The missing surface term when a Jastrow factor is cut with a kink

1. The claim and its conventions

Take units in which ℏ and the particle mass are 1. Let x be the Cartesian vector of all electron coordinates, and let

H = −½∇² + V(x),

where ∇ acts on all components of x. The trial function Ψ is real and continuous. Its gradient may jump across a surface S with unit normal n, which points from side (−) to side (+). Define the jump

D = n·∇Ψ(+) − n·∇Ψ(−).

The true energy expectation is the quadratic form

E[Ψ] = ∫ (½|∇Ψ|² + VΨ²) dx / ⟨Ψ|Ψ⟩.

It needs first derivatives and obeys E[Ψ] ≥ E₀, the ground-state energy. A variational Monte Carlo run instead averages the local energy E_L = −∇²Ψ/(2Ψ) + V over points drawn from Ψ². Such points land on S with probability zero, so the run converges to

⟨E_L⟩ = ∫′ (−½Ψ∇²Ψ + VΨ²) dx / ⟨Ψ|Ψ⟩,

where the prime means that S is left out. The claim is

E[Ψ] = ⟨E_L⟩ − ½ ∫_S ΨD dS / ⟨Ψ|Ψ⟩.   (A)

The potential terms agree on both sides, so it remains to prove

∫ |∇Ψ|² dx = −∫′ Ψ∇²Ψ dx − ∫_S ΨD dS.   (B)

2. First derivation: the divergence theorem on each side

Away from S, the product rule gives |∇Ψ|² = ∇·(Ψ∇Ψ) − Ψ∇²Ψ. Integrate this over each side separately.

Pause and predict: the two sides share S. Do their boundary terms cancel?

On side (−) the outward normal is n, so

∫₍₋₎ |∇Ψ|² dx = +∫_S Ψ n·∇Ψ(−) dS − ∫₍₋₎ Ψ∇²Ψ dx.

On side (+) the outward normal is −n, so

∫₍₊₎ |∇Ψ|² dx = −∫_S Ψ n·∇Ψ(+) dS − ∫₍₊₎ Ψ∇²Ψ dx.

Ψ has the same value on both sides, but its slope does not. The sum of the boundary terms is −∫_S ΨD dS, which is (B).

3. Second derivation: shifts along straight lines

This route compares Ψ with shifted copies of itself. Fix a coordinate axis i and a line parallel to it. Along the line Ψ is a function g(t), continuous, with slope jumps d_k at the crossings t_k. For a shift h > 0, expand the square and use the invariance of ∫g² dt under translation:

∫ [(g(t+h) − g(t))/h]² dt = −∫ g(t) [g(t+h) + g(t−h) − 2g(t)]/h² dt.

As h → 0 the left side tends to ∫g′² dt.

Pause and predict: what does the second difference on the right do near a kink?

Split off the kinks by writing g as a function with continuous slope plus Σ d_k max(t−t_k, 0). Taylor's formula with integral remainder handles the first part, and direct evaluation handles the second:

g(t+h) + g(t−h) − 2g(t) = ∫₋ₕ^ʰ (h−|u|) g″(t+u) du + Σ_k d_k max(h−|t−t_k|, 0).

After division by h², each kink leaves a triangle of height d_k/h and base 2h. Its area is d_k for every h. In the limit,

∫ g′² dt = −∫′ g g″ dt − Σ_k g(t_k) d_k.   (C)

A quick check is g = exp(−|t|), with d = −2 at t = 0. The left side is 1, and the right side is −1 + 2 = 1.

Now integrate (C) over all lines parallel to axis i. Because Ψ is continuous, its derivatives along S agree on the two sides, so the gradient jumps by the vector Dn.

Pause and predict: which power of n_i appears in the surface integral?

A line crossing S from (−) to (+) has n_i > 0 and slope jump Dn_i. A line crossing the other way has n_i < 0 and slope jump −Dn_i. Both jumps equal D|n_i|. The surface element dS covers the perpendicular area |n_i| dS. The product gives n_i²:

∫ (∂_iΨ)² dx = −∫′ Ψ ∂_i²Ψ dx − ∫_S ΨD n_i² dS.

Sum over i. Since Σ n_i² = 1, this is (B) again.

4. What the term does to the estimators

Write B = ½∫_S ΨD dS / ⟨Ψ|Ψ⟩, so that ⟨E_L⟩ = E[Ψ] + B. With K = −∇²Ψ/(2Ψ) and F = ∇Ψ/Ψ, equation (B) reads

⟨K⟩ = ⟨F²/2⟩ + B.

The two kinetic estimators agree exactly when ∫_S ΨD dS = 0. Vanishing Ψ on S is sufficient for this, and so is D = 0. If B ≥ 0, ⟨E_L⟩ is still an upper bound to E₀. If B < 0, that guarantee is lost, and the next example falls below E₀.

5. Worked case: two electrons in a model channel

Two electrons in a spin singlet sit in a parabolic dot in a two-dimensional semiconductor channel. The model has an assumed effective mass of 0.2 electron masses and an assumed relative permittivity of 10. The effective Bohr radius is then 2.65 nm and the effective hartree is 54.4 meV; both serve as units below. The confinement quantum ℏω is assumed to be one effective hartree. With r = |r₁ − r₂|,

V = ½(r₁² + r₂²) + 1/r.

The Jastrow factor is cut at the Wigner–Seitz radius of a channel cell, the radius of a disc holding one electron at areal density 10¹² cm⁻². This radius is 5.64 nm, or ℓ = 2.13 in effective units. Take

Ψ = f(r) exp(−(r₁² + r₂²)/2),
f = (1+r)/(1+ℓ) for r < ℓ, and f = 1 for r > ℓ.

The factor is continuous, but its slope drops from 1/(1+ℓ) to 0 at the cut. Differentiation gives

E_L = 2 + 1/r − (f″ + f′/r)/f + r f′/f.

Inside the cut this equals 3. Outside it equals 2 + 1/r.

Pause and predict: can the mean of E_L lie above the ground-state energy?

The function (1+r) exp(−(r₁² + r₂²)/2), without a cut, has E_L = 3 everywhere. It is a positive, normalisable eigenfunction, so E₀ = 3. Since ℓ > 1, the cut function has E_L < 3 everywhere outside, and its mean lies below E₀.

Next comes the surface term. Use R = (r₁ + r₂)/2 and the relative vector, for which the volume element is unchanged and r₁² + r₂² = 2R² + r²/2. Hence Ψ = exp(−R²) φ(r) with φ = f exp(−r²/4).

Pause and predict: is the normal derivative in the four-dimensional configuration space simply ∂Ψ/∂r?

No. Moving both electrons changes r, and |∇r|² = 2. Therefore D = √2 Δ(∂Ψ/∂r), where Δ means outside minus inside, and dS = √2 ℓ dθ d²R. The two roots multiply to 2 and cancel the ½ in B. With Δφ′ = −exp(−ℓ²/4)/(1+ℓ) and N = ∫₀^∞ φ² r dr,

B = ℓ φ(ℓ) Δφ′/N = −ℓ exp(−ℓ²/2) / [(1+ℓ)N],

N = exp(−ℓ²/2) + [3 − (ℓ² + 2ℓ + 3) exp(−ℓ²/2) + √(2π) erf(ℓ/√2)]/(1+ℓ)².

The sampled mean follows from the shortfall 1 − 1/r outside the cut:

⟨E_L⟩ = 3 − [exp(−ℓ²/2) − √(π/2) erfc(ℓ/√2)]/N.

The quadratic form can be integrated independently. The centre-of-mass motion contributes 1, so

E[Ψ] = 1 + (1/N) ∫₀^∞ [φ′² + (r²/4 + 1/r)φ²] r dr.

Results in effective hartrees:

Sampled mean ⟨E_L⟩: 2.884
Missing term −B: 0.132
True expectation E[Ψ]: 3.016
Ground-state energy E₀: 3
⟨K⟩: 0.818
⟨F²/2⟩: 0.950

The sampled mean lies below E₀. Adding the missing 7.17 meV restores the true expectation, which lies above E₀. A Jastrow factor whose slope also vanishes at the cut has D = 0 and needs no correction.

How does the missing term depend on where the Jastrow factor is cut? The plot shows ⟨E_L⟩ and E[Ψ] against the cut radius ℓ, with the confinement quantum held at one effective hartree; the vertical distance between the curves is −B. E[Ψ] never falls below E₀, whereas ⟨E_L⟩ does so for all but the smallest cut radii, and both approach E₀ when the cut is moved far out.

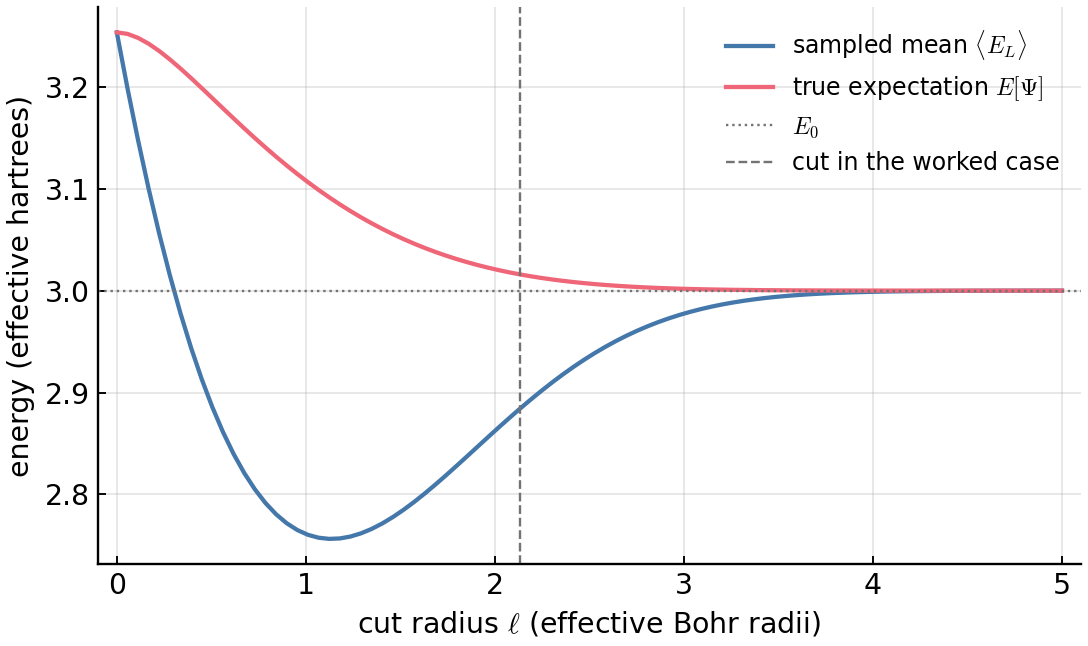

6. What each route assumes

Both routes assume a real, continuous Ψ with finite ∫|∇Ψ|² dx, twice differentiable on each side of S with one-sided gradients on S, and absolutely convergent integrals in (A).

The divergence route also assumes that S is regular enough for the theorem to hold on each side and that the flux of Ψ∇Ψ vanishes at infinity. At the electron coalescence r = 0, a tube of radius ε is removed first. Its circumference is proportional to ε while Ψ∇Ψ stays bounded, so its flux vanishes as ε → 0.

The shift route uses no divergence theorem. It assumes that almost every line parallel to an axis crosses S at finitely many points without touching it tangentially, that g is bounded, that g and g′ are square-integrable and g″ integrable along such lines, and that each Ψ∂_i²Ψ is integrable over x. Lines through the coalescence have measure zero among all lines, so they add nothing.